Dear colleague,

The static Coulomb-hole plus screened-exchange (COHSEX) self-energy of the electron gas has a closed form when the screening is of Thomas–Fermi type. I derive it for you twice, first from the frequency integral of the $GW$ self-energy and then from the energy of screened charges in real space.

## Conventions and result

Take a spin-unpolarised electron gas at zero temperature on a rigid, uniform positive background that cancels the mean electrostatic potential. I use Gaussian units, so the Coulomb interaction $e^2/r$ has the transform $v(q)=4\pi e^2/q^2$, and I write $\int_{\mathbf q}$ for $\int d^3q/(2\pi)^3$. The free-electron energies are $\varepsilon_k=\hbar^2k^2/2m$, and the occupation $f_k$ of each spin is 1 for $k<k_F$ and 0 above. With the Bohr radius $a_0=\hbar^2/me^2$, the density parameter $r_s$ fixes $k_F=(9\pi/4)^{1/3}/(r_sa_0)$, the density $n=k_F^3/3\pi^2$ and $E_F=\hbar^2k_F^2/2m$.

The density of states of both spins at the Fermi level is $N_0=dn/dE_F=mk_F/\pi^2\hbar^2$. It defines the Thomas–Fermi wave number $\kappa$ through

$$\kappa^2=4\pi e^2N_0=\frac{4k_F}{\pi a_0}.\tag{1}$$

Put $x=k/k_F$ and $\lambda=\kappa/k_F$, and abbreviate

$$L=\ln\frac{(1+x)^2+\lambda^2}{(1-x)^2+\lambda^2},\qquad A=\arctan\frac{1+x}{\lambda}+\arctan\frac{1-x}{\lambda},$$

with each arctangent between $-\pi/2$ and $\pi/2$. Both routes lead to the quasiparticle energy $E_k=\varepsilon_k+\Sigma_{\rm COH}+\Sigma_{\rm SX}(k)$, where

$$\Sigma_{\rm COH}=-\frac{e^2\kappa}{2},\tag{2}$$

$$\Sigma_{\rm SX}(k)=-\frac{e^2k_F}{\pi}\,S(x,\lambda),\qquad S=1+\frac{1-x^2+\lambda^2}{4x}\,L-\lambda A.\tag{3}$$

## First route: the GW self-energy in momentum space

Start from the product of the free time-ordered Green function and the screened interaction $W$, with frequencies expressed as energies:

$$\Sigma(k,E)=i\int_{\mathbf q}\int\frac{dE'}{2\pi}\,e^{iE'0^+}G_0(\mathbf k+\mathbf q,E+E')\,W(q,E'),$$

$$G_0(\mathbf p,E)=\frac{f_p}{E-\varepsilon_p-i0}+\frac{1-f_p}{E-\varepsilon_p+i0}.$$

The induced part of $W$ has a spectral representation, with weight $B(q,\Omega)$ for density excitations of energy $\Omega>0$:

$$W(q,E')=v(q)+\int_0^\infty d\Omega\,B(q,\Omega)\left[\frac{1}{E'-\Omega+i0}-\frac{1}{E'+\Omega-i0}\right].\tag{4}$$

Write $f=f_{|\mathbf k+\mathbf q|}$ and $\Delta=E-\varepsilon_{|\mathbf k+\mathbf q|}$. For the bare term $v$, the convergence factor closes the contour in the upper half-plane, where the pole of the occupied states gives $-fv$. In the induced term, a product of two poles contributes when they lie on opposite sides of the real axis. The occupied part of $G_0$ therefore pairs with the pole at $E'=\Omega$, and the empty part with the pole at $E'=-\Omega$. With the infinitesimals left implicit, the residues give

$$\Sigma=\int_{\mathbf q}\left\{-fv+\int_0^\infty d\Omega\,B\left[\frac{f}{\Delta+\Omega}+\frac{1-f}{\Delta-\Omega}\right]\right\}.$$

Collect the terms that contain $f$. By (4) their real parts add up to that of $-fW(q,\Delta)$, so the real part of the self-energy follows from

$$\Sigma=-\int_{\mathbf q}f\,W(q,\Delta)+\int_{\mathbf q}\int_0^\infty d\Omega\,\frac{B(q,\Omega)}{\Delta-\Omega}.\tag{5}$$

The first term is the screened exchange and the second is the Coulomb hole.

The static approximation consists in setting $\Delta=0$ in both terms. Equation (4) at zero frequency reads $W(q,0)-v(q)=-2\int_0^\infty d\Omega\,B/\Omega$, while the Coulomb-hole integrand becomes $-\int_0^\infty d\Omega\,B/\Omega$, which is half of that. Hence

$$\Sigma_{\rm SX}=-\int_{\mathbf q}f_{|\mathbf k+\mathbf q|}\,W(q,0),\qquad \Sigma_{\rm COH}=\frac12\int_{\mathbf q}\,[W(q,0)-v(q)].\tag{6}$$

The wave vector $\mathbf k$ entered the Coulomb hole through $\Delta$, so it has dropped out of that term.

Now take the static irreducible density response to be $-N_0$ at every $q$. The screening equation $W=v-vN_0W$ then gives $W(q,0)=4\pi e^2/(q^2+\kappa^2)$, and

$$\Sigma_{\rm COH}=-\frac{e^2\kappa^2}{\pi}\int_0^\infty\frac{dq}{q^2+\kappa^2}=-\frac{e^2\kappa}{2},\tag{7}$$

which is (2).

For the exchange term, integrate over $\mathbf k'=\mathbf k+\mathbf q$, with $y=k'/k_F$ and $\mu$ the cosine of the angle between $\mathbf k$ and $\mathbf k'$. Taking out the factor $-e^2k_F/\pi$ leaves

$$S=\int_0^1y^2\,dy\int_{-1}^1\frac{d\mu}{x^2+y^2-2xy\mu+\lambda^2}=\frac1{2x}\int_0^1y\,\ell(y)\,dy,$$

$$\ell(y)=\ln\frac{(y+x)^2+\lambda^2}{(y-x)^2+\lambda^2}.$$

Integrate by parts, choosing $P(y)=(y^2-x^2+\lambda^2)/2$ as the antiderivative of $y$. Since $\ell(0)=0$ and $\ell(1)=L$, the boundary term is $(1-x^2+\lambda^2)L/2$. Polynomial division reduces the remaining integrand to

$$P\,\frac{d\ell}{dy}=-2x+2x\lambda^2\left[\frac1{(y+x)^2+\lambda^2}+\frac1{(y-x)^2+\lambda^2}\right].$$

Its integral from 0 to 1 is $-2x+2x\lambda A$, because the two arctangents at the lower limit cancel. Subtract this from the boundary term and divide by $2x$, and you have (3).

## Second route: screened charges in real space

Begin afresh with $N$ point electrons at positions $\mathbf r_i$, immersed in a continuous charged medium that has no inertia. Let a change $\delta n(\mathbf r)$ in the electron density of the medium cost the energy $\delta n^2/2N_0$ per volume. This is the second-order term of the Thomas–Fermi kinetic energy, whose second derivative with respect to density is $dE_F/dn=1/N_0$. The first-order term drops out if the medium exchanges particles with a reservoir at chemical potential $E_F$.

With $u_0(\mathbf r)=\sum_ie^2/|\mathbf r-\mathbf r_i|$, and with the background set aside for the moment, the energy is

$$U=\frac12\sum_{i\ne j}\frac{e^2}{r_{ij}}+\int d^3r\,u_0\,\delta n+\frac{e^2}{2}\iint d^3r\,d^3r'\,\frac{\delta n(\mathbf r)\,\delta n(\mathbf r')}{|\mathbf r-\mathbf r'|}+\int d^3r\,\frac{\delta n^2}{2N_0}.\tag{8}$$

The part quadratic in $\delta n$ is positive, so the stationary point is a minimum. It lies at $\delta n=-N_0u$, where $u=u_0+u_{\rm ind}$ and $u_{\rm ind}$ is the potential energy of an electron in the field of $\delta n$. Poisson's equation becomes

$$(\nabla^2-\kappa^2)\,u=-4\pi e^2\sum_i\delta(\mathbf r-\mathbf r_i),$$

with $\kappa$ given by (1). The solution that decays at infinity is $u=\sum_iw(|\mathbf r-\mathbf r_i|)$, with $w(r)=e^2e^{-\kappa r}/r$.

At its minimum, the sum of a linear and a quadratic form equals half the linear part. The last three terms of (8) therefore add up to $\frac12\int d^3r\,u_0\,\delta n=\frac12\sum_iu_{\rm ind}(\mathbf r_i)$. Each electron contributes $w(r)-e^2/r$ to $u_{\rm ind}$, and this tends to $-e^2\kappa$ at its own position. Separating the terms with $i=j$ gives

$$U_{\min}=\frac12\sum_{i\ne j}w(r_{ij})-N\,\frac{e^2\kappa}{2}.\tag{9}$$

Every electron thus carries the energy $-e^2\kappa/2$ whatever its state of motion, which is (2).

You can check the factor $1/2$ on a single electron. Its cloud $\delta n=-\kappa^2e^{-\kappa r}/4\pi r$ integrates to one missing electron. The three terms of (8) that contain $\delta n$ are then $-e^2\kappa$ for the attraction, $e^2\kappa/4$ for the Coulomb energy of the cloud, and $e^2\kappa/4$ for the cost of deforming the medium.

Next add the kinetic energy of the point electrons to (9), and take the expectation value in a Slater determinant of plane waves in a volume $\mathcal V$. The background is a fixed charge screened by the same medium. With it included, the direct term is proportional to the square of the net mean charge density, so this term and its first derivative vanish at neutrality. What remains is

$$E_{\rm tot}=\sum_{\mathbf k\sigma}f_{\mathbf k\sigma}\left(\varepsilon_k-\frac{e^2\kappa}{2}\right)-\frac{\mathcal V}{2}\sum_\sigma\int d^3r\,w(r)\,|\rho_\sigma(\mathbf r)|^2,$$

where $\rho_\sigma(\mathbf r)=\mathcal V^{-1}\sum_{\mathbf k}f_{\mathbf k\sigma}e^{i\mathbf k\cdot\mathbf r}$ is the density matrix of spin $\sigma$. Following Landau, define the quasiparticle energy as $\partial E_{\rm tot}/\partial f_{\mathbf k\sigma}$, here taken at fixed $\kappa$. The first sum gives $\varepsilon_k+\Sigma_{\rm COH}$, and the second gives

$$\Sigma_{\rm SX}(k)=-\int d^3r\,w(r)\,\rho_\sigma(\mathbf r)\,e^{-i\mathbf k\cdot\mathbf r}.$$

For the filled Fermi sphere, with $s=k_Fr$, the density matrix is $\rho_\sigma=k_F^3(\sin s-s\cos s)/2\pi^2s^3$. The angular average of the plane wave is $\sin(xs)/xs$, so

$$\Sigma_{\rm SX}=-\frac{e^2k_F}{\pi}\,\frac{2J}{x},\qquad J(\lambda)=\int_0^\infty ds\,e^{-\lambda s}\sin(xs)\,\frac{\sin s-s\cos s}{s^3}.\tag{10}$$

For $\lambda>0$ the exponential allows differentiation under the integral sign, and two derivatives remove two powers of $s$ from the denominator. We then need the Laplace transform $\int_0^\infty e^{-\lambda s}\sin(ps)\,ds=p/(p^2+\lambda^2)$. Integrating it over $p$ from $1-x$ to $1+x$ shows that the transform of $\sin(xs)\sin s/s$ is $L/4$. Together with $2\sin(xs)\cos s=\sin[(1+x)s]-\sin[(1-x)s]$, this gives

$$\frac{d^2J}{d\lambda^2}=\frac L4-\frac12\left[\frac{1+x}{(1+x)^2+\lambda^2}-\frac{1-x}{(1-x)^2+\lambda^2}\right].$$

By (10), both $J$ and $dJ/d\lambda$ vanish as $\lambda\to\infty$. Two integrations give

$$\frac{dJ}{d\lambda}=\frac{\lambda L}{4}-\frac{xA}{2},\qquad J=\frac x2+\frac{1-x^2+\lambda^2}{8}\,L-\frac{x\lambda A}{2},$$

as you can confirm by differentiating. The constants of integration are the right ones, because $L\to4x/\lambda^2$ and $A\to2/\lambda$ at large $\lambda$ make both expressions tend to zero. Thus $2J/x=S$, which is (3) again.

## The band widens

The Coulomb hole cancels from every energy difference within the band, so the change in dispersion comes from $S$. In the exchange integral (6), written over $\mathbf k'$, a gradient of $W$ with respect to $\mathbf k$ is minus its gradient with respect to $\mathbf k'$. The divergence theorem turns the result into an integral over the Fermi surface, and pairing $\mu$ with $-\mu$ gives

$$-\frac{\partial S}{\partial x}=\int_{-1}^1\frac{\mu\,d\mu}{1+x^2+\lambda^2-2x\mu}=\int_0^1\frac{4x\mu^2\,d\mu}{(1+x^2+\lambda^2)^2-4x^2\mu^2}.\tag{11}$$

The last integrand is positive for $x>0$ and $\lambda>0$. Hence $\Sigma_{\rm SX}$ rises with $k$, and the band is wider than the free one for every finite $\kappa$.

At the band bottom, (3) has the limit $S(0,\lambda)=2-2\lambda\arctan(1/\lambda)$. The occupied width $D=E_{k_F}-E_0$, measured from the state $k=0$, is therefore

$$D=E_F+\frac{e^2k_F}{\pi}\,g(\lambda),\qquad \frac{D}{E_F}=1+c\,r_s\,g(\lambda),\tag{12}$$

$$g=S(0,\lambda)-S(1,\lambda)=1-\frac{\lambda^2}{4}\ln\left(1+\frac4{\lambda^2}\right)-2\lambda\arctan\frac1\lambda+\lambda\arctan\frac2\lambda,$$

where $c=(2/\pi)(4/9\pi)^{1/3}$ = 0.332.

If you switch off the screening at fixed density, treating $\kappa$ as a free parameter and sending it to zero, the Coulomb hole vanishes and

$$S\to1+\frac{1-x^2}{2x}\ln\left|\frac{1+x}{1-x}\right|.$$

This is the Hartree–Fock exchange. In this limit $g\to1$, and the width is $E_F$ times the Hartree–Fock factor 1 + 0.332 $r_s$. The last integrand of (11) decreases as $\lambda$ grows, so $0<g<1$ for $\lambda>0$: the screened width lies between the free and the Hartree–Fock widths.

Equation (11) at $x=1$ also gives the effective mass, defined by $dE_k/dk=\hbar^2k_F/m^*$ at $k_F$:

$$\frac{m}{m^*}=1+\frac{1}{\pi k_Fa_0}\left[\frac{2+\lambda^2}{4}\ln\left(1+\frac4{\lambda^2}\right)-1\right].$$

The bracket is positive by (11), so $m^*<m$.

As a model of an aluminium wiring line, take a gas with the assumed density parameter $r_s$ = 2.07; the numbers that follow are the model's. They are $k_F$ = 1.75 Å⁻¹, $E_F$ = 11.70 eV, $\kappa$ = 2.05 Å⁻¹ and $\lambda$ = 1.17, with these energies:

| Quantity | Hartree–Fock | Static COHSEX |
|---|---|---|
| $\Sigma_{\rm COH}$ (eV) | 0 | -14.78 |
| $\Sigma_{\rm SX}(0)$ (eV) | -16.06 | -2.76 |
| $\Sigma_{\rm SX}(k_F)$ (eV) | -8.03 | -2.00 |
| $D$ (eV) | 19.73 | 12.46 |
| $D/E_F$ | 1.687 | 1.066 |

Screening leaves the fraction $g$ = 0.0956 of the Hartree–Fock widening, or 0.77 eV, and the mass ratio is $m^*/m$ = 0.951.

How close does screening bring the whole band to the free parabola? The figure shows $E_k-E_0$ against $k/k_F$ at $r_s$ = 2.07 for free electrons, for Hartree–Fock and for static COHSEX with $\lambda$ = 1.17; each band is measured from its own bottom, so the Coulomb hole drops out. The screened band stays just above the free one throughout and reaches $D$ = 12.46 eV at $k_F$, where the free band has 11.70 eV and the Hartree–Fock band has climbed to 19.73 eV.

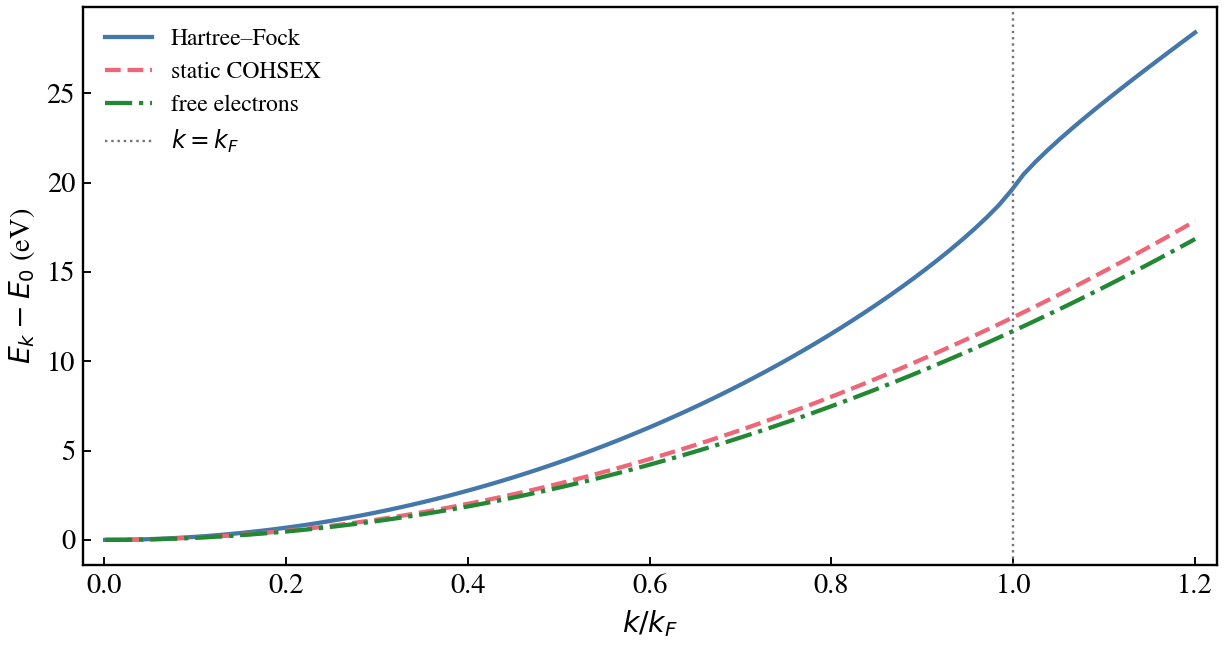

## What each route assumes

Both routes assume a uniform, unpolarised gas at zero temperature with a filled Fermi sphere. Since $E_k$ rises with $k$ by (11), that sphere remains the set of lowest states after the self-energy is added.

**The first route** rests on three further premises.

1. The self-energy is the product of $G_0$ and $W$, with no vertex correction.
2. The energy difference $\Delta$ is dropped against the excitation energy $\Omega$ at every $q$. The self-energy is then real and independent of $E$, so the quasiparticles have unit weight and no damping.
3. The static response keeps its long-wavelength value $-N_0$ at every $q$.

The third premise enters the two terms over different ranges. For occupied states the exchange integral samples $q\le2k_F$, whereas (7) extends over all $q$. The share of $\Sigma_{\rm COH}$ that comes from $q>2k_F$ is $1-(2/\pi)\arctan(2/\lambda)$, or 33.7% in the model. Changing $W(q,0)$ in that range would shift the occupied band rigidly and leave $D$ as it is.

**The second route** rests on four.

1. The screening medium is a degree of freedom separate from the electrons it screens, with no exchange between the two.
2. Its energy is local and quadratic in $\delta n$, with stiffness $1/N_0$, at every distance from a charge.
3. It has no inertia, so it sits at the minimum of (8) for each configuration of the electrons.
4. The screened electrons form a single Slater determinant, and $\kappa$ is held fixed when an occupation is varied.

The local quadratic energy gives $\delta n=-N_0u$, which is the response assumed in the first route. The absence of inertia has its counterpart there too. Put the spectral weight in one mode, $B=\frac12[v(q)-W(q,0)]\,\Omega_q\,\delta(\Omega-\Omega_q)$, which reproduces $W(q,0)$ for any $\Omega_q$. As $\Omega_q\to\infty$ at fixed $q$ and $\Delta$, the integrands of (5) tend to those of (6). Both routes therefore describe electrons whose screening cloud is linear, local and instantaneous, and (2) and (3) hold under those premises.